\section*{Limits and scaling of the transmon dispersive shift}

\subsection*{The model}

A transmon with charging energy $E_C$ and Josephson energy $E_J$ has the Hamiltonian $4E_C\hat N^2-E_J\cos\varphi$, where the Cooper-pair number $\hat N$ is conjugate to the phase $\varphi$. Take $E_J\gg E_C$, expand the cosine to fourth order, and put $\varphi=(2E_C/E_J)^{1/4}(b+b^\dagger)$. The quartic term becomes $-(E_C/12)(b+b^\dagger)^4$. We keep its number-conserving part, which is $-(E_C/2)b^\dagger b^\dagger bb-E_Cb^\dagger b$ plus a constant.

Couple the transmon with strength $g>0$ to one resonator mode $a$ of angular frequency $\omega_r$. Take $g$ and the detunings small compared with $\omega_r$, and make the rotating-wave approximation. All results below refer to the resulting model,
\begin{equation}\label{eq:model}
\frac{H}{\hbar}=\omega_r a^\dagger a+\omega_{01}b^\dagger b-\frac{\eta}{2}b^\dagger b^\dagger bb+g(ab^\dagger+a^\dagger b),
\end{equation}
with $\eta=E_C/\hbar$ and $\hbar\omega_{01}=\sqrt{8E_JE_C}-E_C$.

The bare state $|j,n\rangle$ has the transmon in level $j$ and $n$ photons in the resonator. With $D=\omega_{01}-\omega_r$, the transition $j\to j+1$ is detuned from the resonator by $D_j=D-j\eta$. In the \emph{straddling window} $0<D<\eta$, the resonator lies between the two lowest transitions.

Let $\hbar\Omega_{j,n}$ be the eigenvalue that grows out of $|j,n\rangle$ as $g$ is turned on. Define $\chi_*$ as half the change in the frequency of the first photon when the transmon is excited:
\begin{equation}\label{eq:def}
2\chi_*=(\Omega_{1,1}-\Omega_{1,0})-(\Omega_{0,1}-\Omega_{0,0}).
\end{equation}
Its term of order $g^2$ is the dispersive shift $\chi$.

\subsection*{Dimensional analysis}

\textbf{Predict.} The model contains four frequencies. On how many ratios can $\chi_*/\eta$ depend, and which power of $g$ comes first?

The excitation number $a^\dagger a+b^\dagger b$ commutes with $H$. Subtracting $\omega_r$ times this number from $H/\hbar$ leaves the eigenstates unchanged, and the subtracted terms cancel in \eqref{eq:def}. Three frequencies remain, $D$, $\eta$ and $g$, and hence two ratios. The substitution $a\to-a$ reverses the sign of $g$ without changing the spectrum, and $\chi_*$ vanishes at $g=0$. Away from degeneracies, therefore,
\begin{equation}\label{eq:scaling}
\chi_*=\eta\left[\lambda^2f(x)+O(\lambda^4)\right],\qquad x=\frac{D}{\eta},\quad \lambda=\frac{g}{\eta}.
\end{equation}

\subsection*{The scaling function}

\textbf{Predict.} The state $|1,1\rangle$ couples to $|0,2\rangle$ and $|2,0\rangle$. Inside the window, do these two push it in the same direction?

Write $H/\hbar=H_0+V$, with $V$ the coupling term. The Schrieffer--Wolff generator
\begin{equation}
S=\sum_j\frac{g\sqrt{j+1}}{D_j}\left(a\,|j+1\rangle\langle j|-a^\dagger|j\rangle\langle j+1|\right)
\end{equation}
satisfies $[S,H_0]=-V$, so that $e^S(H_0+V)e^{-S}=H_0+\tfrac12[S,V]+O(g^3)$. The diagonal elements of $\tfrac12[S,V]$ are the second-order level shifts. With $\chi_{01}=g^2/D$ and $\chi_{12}=2g^2/(D-\eta)$, they are
\begin{equation}\label{eq:second}
\delta^{(2)}_{0,n}=-n\chi_{01},\qquad \delta^{(2)}_{1,n}=(n+1)\chi_{01}-n\chi_{12}.
\end{equation}
Keep these diagonal elements, restrict to $j=0,1$, and let $\sigma_z=+1$ for $j=1$. Up to a constant,
\begin{equation}\label{eq:heff}
H_{\rm eff}=\hbar(\omega_r'+\chi\sigma_z)a^\dagger a+\tfrac12\hbar\omega_q'\sigma_z,
\end{equation}
where $\omega_r'=\omega_r-\chi_{12}/2$, $\omega_q'=\omega_{01}+\chi_{01}$, and
\begin{equation}\label{eq:chi}
\chi=\chi_{01}-\frac{\chi_{12}}{2}=-\frac{g^2\,E_C/\hbar}{D\,(D-E_C/\hbar)}.
\end{equation}
The function in \eqref{eq:scaling} is thus $f(x)=1/[x(1-x)]$.

Inside the window both neighbours lie below $|1,1\rangle$, by $D$ and by $\eta-D$. Both push it upward, and $\chi=g^2/D+g^2/(\eta-D)$ is positive. Outside the window the pushes oppose each other and $\chi$ is negative.

\subsection*{Small and large detuning}

\textbf{Predict.} What remains of $\chi$ when $\eta\to\infty$ at fixed $D$, and what remains when $\eta\to0$?

Expanding \eqref{eq:chi} as a geometric series in $x$ or in $1/x$ gives
\begin{align}
\chi&=\frac{g^2}{D}\left(1+\frac{D}{\eta}+\dots\right), & |D|&\ll\eta,\\
\chi&=-\frac{g^2\eta}{D^2}\left(1+\frac{\eta}{D}+\dots\right), & |D|&\gg\eta.
\end{align}
The first line tends to the two-level value $\chi_{01}$, because level $2$ moves out of reach. The second vanishes with $\eta$: two coupled harmonic oscillators have normal-mode frequencies that are independent of occupation. The two leading terms have equal magnitude at $|D|=\eta$, which is the crossover. For negative $D$ the crossover is smooth, and for positive $D$ it contains the pole at $D=\eta$.

Within the window, completing the square gives
\begin{equation}
\chi=\frac{4g^2/\eta}{1-(2x-1)^2}.
\end{equation}
The shift is symmetric under $D\to\eta-D$ and has its minimum $4g^2/\eta$ at the centre. At fixed $x$ and $g$ it scales as $1/E_C$, whereas at fixed large $|D|$ it scales as $E_C$.

\subsection*{Weak and strong coupling}

\textbf{Predict.} Equation \eqref{eq:chi} diverges at both edges of the window. What replaces the divergence, and how does it scale with $g$?

The trace of the one-excitation block is independent of $g$, so $\Omega_{1,0}+\Omega_{0,1}=\omega_{01}+\omega_r$. Since $\Omega_{0,0}=0$, the quantity $\epsilon=2\chi_*$ equals the shift of $|1,1\rangle$. In the basis $|0,2\rangle,|1,1\rangle,|2,0\rangle$, measured from the bare frequency of $|1,1\rangle$, the two-excitation block is
\begin{equation}\label{eq:block}
\begin{pmatrix}-D&\sqrt2 g&0\\ \sqrt2 g&0&\sqrt2 g\\ 0&\sqrt2 g&D-\eta\end{pmatrix}.
\end{equation}
Eliminating the first and third components of an eigenvector gives
\begin{equation}\label{eq:secular}
\epsilon=\frac{2g^2}{\epsilon+D}+\frac{2g^2}{\epsilon+\eta-D}.
\end{equation}
Inside the window the right side decreases for $\epsilon>0$, starting from $2\chi$. There is therefore one positive root, and $0<\chi_*<\chi$. For weak coupling, one iteration yields the leading correction,
\begin{equation}\label{eq:corrected}
\chi_*\simeq\chi\left[1-\frac{2g^2}{D^2}-\frac{2g^2}{(\eta-D)^2}\right].
\end{equation}

As $D\to0^+$, so that the lower edge is approached from inside the window, equation \eqref{eq:secular} becomes $\epsilon^2=2g^2+2g^2\epsilon/(\epsilon+\eta)$. For $g\ll\eta$ its positive root gives
\begin{equation}\label{eq:edge}
\chi_*\simeq\frac{g}{\sqrt2}+\frac{g^2}{2\eta}.
\end{equation}
On this side of the edge, the pole is replaced by a finite value whose leading term is linear in $g$. That term equals $g^2/D$ at $D=\sqrt2 g$, which sets the width of the edge region. By the symmetry of \eqref{eq:secular}, the upper edge, $D\to\eta^-$, has the same height and width.

At the centre, \eqref{eq:secular} is a quadratic equation, with
\begin{equation}
\chi_*=\frac{\sqrt{\eta^2+64g^2}-\eta}{8}\simeq
\begin{cases}(4g^2/\eta)(1-16g^2/\eta^2), & g\ll\eta/8,\\ g-\eta/8, & g\gg\eta/8.\end{cases}
\end{equation}
The crossover from quadratic to linear growth lies at $g=\eta/8$.

\subsection*{Few and many photons}

\textbf{Predict.} Is the condition $n\ll D^2/4g^2$ enough to justify \eqref{eq:heff} throughout the window?

Two levels with a gap $\Delta>0$ and a coupling $v>0$ each move by
\begin{equation}
\frac{\sqrt{\Delta^2+4v^2}-\Delta}{2}\simeq
\begin{cases}v^2/\Delta-v^4/\Delta^3, & 2v\ll\Delta,\\ v-\Delta/2, & 2v\gg\Delta.\end{cases}
\end{equation}
For $v\propto\sqrt n$, the shift of such a pair changes from growth as $n$ to growth as $\sqrt n$ at $2v=\Delta$. The pair $|0,n\rangle,|1,n-1\rangle$ has $v=g\sqrt n$ and gap $D$. The pair $|1,n\rangle,|2,n-1\rangle$ has $v=g\sqrt{2n}$ and gap $\eta-D$. There are thus two photon scales,
\begin{equation}
n_0=\frac{D^2}{4g^2},\qquad n_1=\frac{(\eta-D)^2}{8g^2}.
\end{equation}
Inside the window they cross at $x=\sqrt2-1$, and above that point $n_1$ is the smaller. Combining them with \eqref{eq:chi} gives
\begin{equation}
|\chi|=\frac{\eta}{4\sqrt{2n_0n_1}}.
\end{equation}
At fixed $E_C$, a larger shift requires a smaller geometric mean of the two scales.

\textbf{Predict.} The centre is the point farthest from both poles. Compare the bare frequencies of $|0,2\rangle$ and $|2,0\rangle$ there. What follows?

The bare states $|j,n\rangle$ and $|k,n+j-k\rangle$ are degenerate at $D=\eta(j+k-1)/2$. For $j=0$ or $1$, one such point lies inside the window: $j=0$, $k=2$, at $D=\eta/2$. There $(|0,2\rangle-|2,0\rangle)/\sqrt2$ is an eigenvector of \eqref{eq:block} for every $g$, so half its weight lies outside the qubit subspace however weak the coupling is.

The responsible term is an off-diagonal element dropped in \eqref{eq:heff},
\begin{equation}
\langle2,n-2|\tfrac12[S,V]|0,n\rangle=-\chi\sqrt{n(n-1)/2},
\end{equation}
which acts across the gap $|2D-\eta|$. Setting twice its magnitude equal to the gap gives $\sqrt{n(n-1)}=n_2$, with a third scale
\begin{equation}
n_2=\frac{|2D-\eta|}{\sqrt2\,|\chi|}.
\end{equation}
The other dropped element joins $|1,n\rangle$ to $|3,n-2\rangle$ and has magnitude $g^2\eta\sqrt{6n(n-1)}/[2(\eta-D)(2\eta-D)]$. Inside the window its gap $3\eta-2D$ exceeds $\eta$, so the ratio of element to gap is below $n/n_1$ and adds no condition. The premises of \eqref{eq:heff} in the window are therefore
\begin{equation}\label{eq:valid}
n+1\ll n_0,\qquad n\ll n_1,\qquad \sqrt{n(n-1)}\ll n_2\ \text{ for } n\ge2.
\end{equation}
At fixed $x$, all three scales vary as $\lambda^{-2}$.

The leading corrections in $n$ follow from the elimination that gave \eqref{eq:secular}. Each block is tridiagonal, so the full shifts obey
\begin{align}
\delta_{0,n}&=\frac{ng^2}{\delta_{0,n}-D-\dfrac{2(n-1)g^2}{\delta_{0,n}+\eta-2D-\cdots}},\\
\delta_{1,n}&=\frac{(n+1)g^2}{\delta_{1,n}+D}+\frac{2ng^2}{\delta_{1,n}+\eta-D-\dfrac{3(n-1)g^2}{\delta_{1,n}+3\eta-2D-\cdots}}.
\end{align}
Inserting \eqref{eq:second} on the right and collecting the terms in $g^4$ gives
\begin{align}
\delta^{(4)}_{0,n}&=\frac{ng^4}{D^3}\left[1-\frac{(n-1)\eta}{2D-\eta}\right],\\
\delta^{(4)}_{1,n}&=\frac{6n(n-1)g^4}{(\eta-D)^2(3\eta-2D)}-\delta^{(2)}_{1,n}\left[\frac{n+1}{4n_0}+\frac{n}{4n_1}\right].\label{eq:fourth}
\end{align}
The terms quadratic in $n$ make the resonator anharmonic. The pole at $D=\eta/2$ is absent for $n\le1$, which is why $\chi_*$ is smooth at the centre.

\subsection*{Weak and strong damping}

\textbf{Predict.} Let the resonator lose energy at a frequency-independent rate $\kappa$ to a Markovian bath at zero temperature. Does the decay rate of the excited transmon, with the resonator empty, depend on $\eta$?

It does not, because the one-excitation block contains no state with $j=2$. Its complex frequencies $z$, measured from $\omega_r$, obey
\begin{equation}
(z-D)(z+i\kappa/2)=g^2.
\end{equation}
The Purcell rate is $\Gamma=-2\,\mathrm{Im}\,z$ for the transmon-like root. For $g^2\ll D^2+\kappa^2/4$ this root is $z\simeq D+g^2/(D+i\kappa/2)$, so
\begin{equation}
\Gamma\simeq\frac{\kappa g^2}{D^2+\kappa^2/4}\simeq
\begin{cases}(\kappa g^2/D^2)(1-\kappa^2/4D^2), & \kappa\ll2|D|,\\ (4g^2/\kappa)(1-4D^2/\kappa^2), & \kappa\gg2|D|.\end{cases}
\end{equation}
The rate peaks at the crossover $\kappa=2|D|$, with the value $g^2/|D|$.

To first order in $\kappa$ and for any $g$, the rate is instead $\kappa$ times the photon weight of the undamped eigenstate:
\begin{equation}
\Gamma\simeq\frac{\kappa}{2}\left(1-\frac{|D|}{\sqrt{D^2+4g^2}}\right)\simeq
\begin{cases}(\kappa g^2/D^2)(1-3g^2/D^2), & 2g\ll|D|,\\ (\kappa/2)(1-|D|/2g), & 2g\gg|D|.\end{cases}
\end{equation}
Hence $\Gamma_P=\kappa g^2/D^2$ is the leading term when $g,\kappa\ll|D|$. Inside the window,
\begin{equation}
\frac{\chi}{\Gamma_P}=\frac{\eta}{\kappa}\,\frac{x}{1-x}.
\end{equation}
The coupling cancels, and the ratio grows toward the upper edge, where $n_1$ falls. Compared with the mirror detuning $-D$, which has the same $\Gamma_P$, a point in the window has a shift larger in magnitude by the factor $(1+x)/(1-x)$.

\subsection*{Numbers in the straddling window}

Take a model circuit with the assumed parameters $E_C/h=300$ MHz, $g/2\pi=10$ MHz and $\kappa/2\pi=2$ MHz. Then $\lambda=0.0333$, below the crossover value $1/8$. The edge regions have a width $\sqrt2g/2\pi=14.1$ MHz, and \eqref{eq:edge} gives $\chi_*/2\pi=7.24$ MHz as either edge is approached from inside the window.

\textbf{Predict.} Which quantities agree between the detunings $D$ and $\eta-D$?

In the table, $D$, the shifts and $\Gamma_P$ are divided by $2\pi$, and $\chi_*$ comes from the positive root of \eqref{eq:secular}.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$D$ & $\chi$ & Eq.~\eqref{eq:corrected} & $\chi_*$ & $n_0$ & $n_1$ & $n_2$ & $\Gamma_P$\\
(MHz) & (MHz) & (MHz) & (MHz) & & & & (kHz)\\
\hline
30 & 3.70 & 2.87 & 3.12 & 2.25 & 91.1 & 45.8 & 222\\
100 & 1.50 & 1.46 & 1.46 & 25 & 50 & 47.1 & 20\\
150 & 1.33 & 1.31 & 1.31 & 56.2 & 28.1 & 0 & 8.89\\
200 & 1.50 & 1.46 & 1.46 & 100 & 12.5 & 47.1 & 5\\
270 & 3.70 & 2.87 & 3.12 & 182 & 1.12 & 45.8 & 2.74\\
\hline
\end{tabular}
\end{center}

The shifts and $n_2$ are symmetric about the centre, while $n_0$, $n_1$ and $\Gamma_P$ are not. The first row has $n_0<3$ and the last has $n_1<2$, so neither meets \eqref{eq:valid} for one photon. In both, $\chi$ exceeds $\chi_*$ by 19 percent. The middle row violates \eqref{eq:valid} from two photons on.

The shifts $\chi$ and $\chi_*$ nearly coincide in the middle of the window and separate toward its edges, as the plot against $D$ shows for $E_C/h=300$ MHz and $g/2\pi=10$ MHz. Within about $\sqrt2g$ of either edge, the second-order result \eqref{eq:chi} rises toward its pole, while $\chi_*$, from the positive root of \eqref{eq:secular}, approaches the finite value $\chi_*/2\pi\simeq7.24$ MHz given by \eqref{eq:edge}.

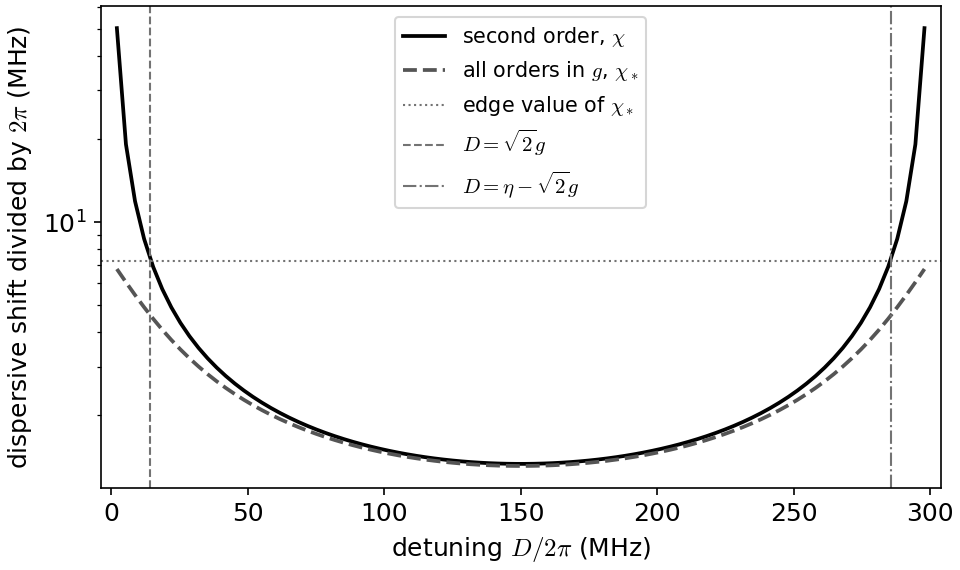

At $D/2\pi=200$ MHz the scales are ordered $n_1<n_2<n_0$, so the $1\to2$ transition limits the photon number. The shift of $|1,3\rangle$, divided by $2\pi$, is 8 MHz at second order. Adding \eqref{eq:fourth} gives 7.51 MHz, and diagonalising the four-excitation block gives 7.57 MHz.

The mirror detuning has $\chi/2\pi=-0.300$ MHz and $n_1=312$. Moving from it into the window multiplies $|\chi|$ by 5.0 at unchanged $\Gamma_P$, and divides $n_1$ by the square of that factor.